Semi-grand-canonical integration and phase-boundary tracing: a self-study guide with a gold–platinum miscibility gap

Monte Carlo runs deliver average energies and compositions. A phase diagram needs free energies. This guide derives the link between them, then follows the edge of a miscibility gap from one temperature to another. At each "Pause", cover the lines below and predict the next step.

1. Premises and conventions

A crystal has N sites, each holding Au or Pt. A configuration σ has energy H(σ), independent of temperature, and contains n(σ) Pt atoms. N is fixed, and n may change by exchange with a reservoir.

T is the temperature, k the Boltzmann constant and β = 1/(kT). The exchange potential is μ = μ(Pt) − μ(Au). Each configuration has a probability proportional to exp[−βH(σ) + βμ n(σ)].

A phase i is a fixed set of configurations, and the sets of different phases do not overlap. Its partition sum and its potential φᵢ per atom are

Zᵢ = Σ exp[−βH(σ) + u n(σ)], summed over σ in set i, with u = βμ,
ψᵢ = βφᵢ = −(1/N) ln Zᵢ.

Eᵢ and xᵢ denote the averages of H/N and n/N within the set. A Metropolis chain that rejects every move out of the set, and can reach all configurations in it, samples these averages.

2. From averages to the differential

Pause: Zᵢ depends on β and u. Which average does each derivative of ψᵢ produce?

Differentiation with respect to β at fixed u brings down −H from the exponent:

∂ψᵢ/∂β = (1/N) Σ H exp(−βH + un) / Zᵢ = Eᵢ.

Differentiation with respect to u at fixed β brings down n:

∂ψᵢ/∂u = −(1/N) Σ n exp(−βH + un) / Zᵢ = −xᵢ.

Together,

dψᵢ = Eᵢ dβ − xᵢ du. (1)

Since u = βμ, du = β dμ + μ dβ. Insertion into (1) gives

d(βφᵢ) = (Eᵢ − μxᵢ) dβ − βxᵢ dμ. (2)

3. Integration along a path

The right side of (2) is the differential of a function of state. Its integral between two points is therefore the difference of βφᵢ between them, whatever the path, provided that all averages belong to the same set i.

Pause: what goes wrong if the run slips from phase 1 into phase 2 on the way?

Up to the slip the integral accumulates changes of ψ₁, and after it changes of ψ₂. The step ψ₂ − ψ₁ at the slip is missing from the sum. This is why the path must be free of transitions.

An integral also needs a starting value. Let set 1 contain pure Au, with energy E(Au) per atom. For u → −∞ the term n = 0 alone survives in Z₁, so ψ₁ → βE(Au). At fixed β, (1) then gives

ψ₁(u) = βE(Au) − ∫ x₁ du′, from −∞ to u. (3)

Let set 2 contain pure Pt. For u → +∞ the term n = N dominates, so ψ₂ + u → βE(Pt). At fixed β, d(ψ₂ + u) = (1 − x₂) du, hence

ψ₂(u) = βE(Pt) − u − ∫ (1 − x₂) du′, from u to +∞. (4)

4. The coexistence condition and its slope

In equilibrium the two sets have the weight ratio

Z₂/Z₁ = exp[−N(ψ₂ − ψ₁)].

As N → ∞, the set with the smaller ψ takes all the weight of the pair. Coexistence therefore requires ψ₁ = ψ₂, which at a common β means φ₁ = φ₂.

Pause: move a small distance along the coexistence line. What must hold for dψ₁ and dψ₂?

They must be equal, because ψ₁ = ψ₂ at both ends of the step. Assume that both potentials are continuously differentiable there and that x₁ ≠ x₂. From (1),

E₁ dβ − x₁ du = E₂ dβ − x₂ du,
(x₂ − x₁) du = (E₂ − E₁) dβ,

du/dβ = (E₂ − E₁)/(x₂ − x₁) ≡ s. (5)

With du/dβ = μ + β dμ/dβ this becomes

dμ/dβ = (E₂ − E₁)/[β(x₂ − x₁)] − μ/β. (6)

Equation (5) has no separate μ term, so it is the form used for stepping below.

5. Correcting a trial point

Suppose a trial value u gives ψ₁ ≠ ψ₂. At fixed β, (1) shows that ψ₂ − ψ₁ changes with u at the rate −(x₂ − x₁). Setting the linearised difference to zero gives Newton's step

u(new) = u + (ψ₂ − ψ₁)/(x₂ − x₁). (7)

6. A gold–platinum model with known averages

Consider a gold–platinum contact metal, modelled as a crystal whose energy depends on its composition x = n/N alone. Let H = N e(x), with

e(x) = x(1 − x)[a(1 − x) + bx].

Energies are counted from the pure metals, so e(0) = e(1) = 0, and μ is counted accordingly. The slopes e′(0) = a and −e′(1) = b are the energies for dissolving one Pt atom in Au and one Au atom in Pt. The assumed values are a = 0.20 eV and b = 0.26 eV. All numerical results below belong to this model.

There are N!/[n!(N − n)!] configurations with n Pt atoms. For large N, the total weight at n + 1 divided by that at n tends to

[(1 − x)/x] exp[−βe′(x) + u].

Pause: where is the weight largest?

At a peak the ratio passes from above 1 to below 1. Taking the logarithm at ratio 1 gives

u = U(x), where U(x) = βe′(x) + ln[x/(1 − x)]. (8)

The weight rises with x where U(x) < u and falls where U(x) > u. To count the peaks, differentiate:

x(1 − x)U′(x) = 1 − h(x),
h(x) = βx(1 − x)[4a − 2b + 6(b − a)x].

For the assumed a and b, both 4a − 2b and b − a are positive. The cubic h then has zeros at 0, at 1 and at one negative x, so it has a single maximum between 0 and 1. At the two temperatures used below, h exceeds 1 at x = 1/2 and at x = 7/10. Hence U first rises, then falls through an interval containing both compositions, and then rises again.

Take x ≤ 1/2 as the Au-rich set 1 and x ≥ 7/10 as the Pt-rich set 2. At the coexistence points found below, U(1/2) > u > U(7/10). Each set then has one peak, x₁ or x₂, on a rising branch of U. Between the sets the weight falls to a minimum and rises again, so the compositions left out add no further peak. As N → ∞ the weight of each set concentrates at its peak, and the averages become xᵢ and Eᵢ = e(xᵢ).

7. Carrying out the integration

Pause: (3) integrates over u, but (8) gives u as a function of x. Which substitution helps?

Use du′ = U′(x) dx. Lowering u from coexistence keeps U(1/2) > u, so the peak of set 1 moves smoothly down to x = 0. Because e′ is bounded, the average composition of set 1 is at most a constant times exp(u′) for every N, so the limit N → ∞ may be taken inside the integral. Then

∫ x₁ du′ = ∫ [βx e″(x) + 1/(1 − x)] dx, from 0 to x₁
= β[x₁e′(x₁) − e(x₁)] − ln(1 − x₁).

The first term was integrated by parts. With E(Au) = 0, (3) becomes

ψ₁ = β[e(x₁) − x₁e′(x₁)] + ln(1 − x₁). (9)

For set 2 the same argument holds with Au and Pt exchanged:

∫ (1 − x₂) du′ = ∫ [β(1 − x)e″(x) + 1/x] dx, from x₂ to 1
= −β[(1 − x₂)e′(x₂) + e(x₂)] − ln x₂.

Insert this into (4) with E(Pt) = 0 and u = βe′(x₂) + ln[x₂/(1 − x₂)]:

ψ₂ = β[e(x₂) − x₂e′(x₂)] + ln(1 − x₂). (10)

Both integrations lead to the same function of composition, evaluated at different peaks.

8. Numerical illustration: tracing the gap

Start at T = 800 K. Begin with u = 0, find x₁ and x₂ from (8), evaluate (9) and (10), and apply (7). Three such corrections give

βμ = 0.0389, or μ = 2.68 meV,
x₁ = 0.0720, x₂ = 0.972,
E₁ = 13.7 meV, E₂ = 6.98 meV.

The slope from (5) is s₀ = −7.41 meV.

Pause: the next temperature is 1000 K. Will βμ rise or fall?

Heating lowers β, and s₀ is negative, so the first step raises βμ. With Δβ = −2.90 eV⁻¹, the prediction is

βμ(predicted) = βμ + s₀ Δβ = 0.0604.

At this trial point and the new temperature, (8) gives new peaks, and their averages give the slope s₁ = −12.7 meV. The mean of the two slopes gives the traced value

βμ(traced) = βμ + (s₀ + s₁)Δβ/2 = 0.0680.

Now check the traced point by comparing potentials. Two corrections with (7) at 1000 K give βμ = 0.0681. The traced value differs from it by 0.09 %.

The predicted and traced values of βμ are compared with the corrected coexistence value for a single step from 800 K to each temperature up to 1000 K, with a = 0.20 eV and b = 0.26 eV held fixed. The prediction from the first slope alone falls further below the corrected curve as the step grows, while the traced value, which uses the mean of two slopes, stays almost on it.

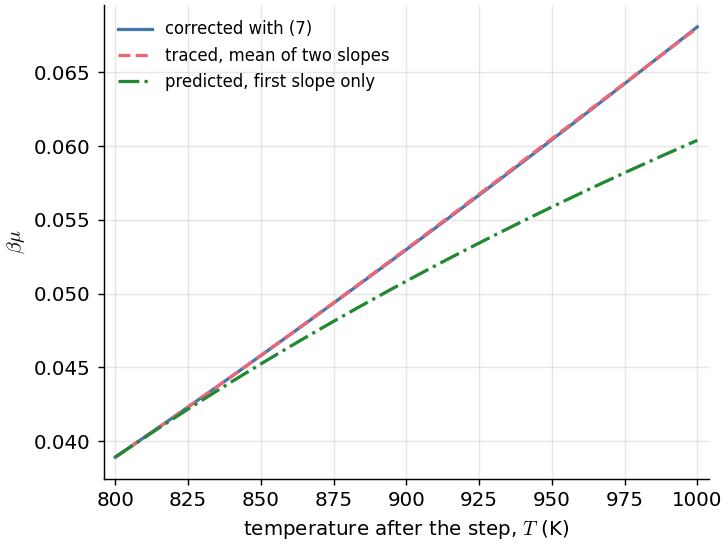

The corrected coexistence point at 1000 K is

μ = 5.87 meV, x₁ = 0.154, x₂ = 0.929.

Between the two temperatures, the width x₂ − x₁ of the model's miscibility gap shrinks from 0.900 to 0.774.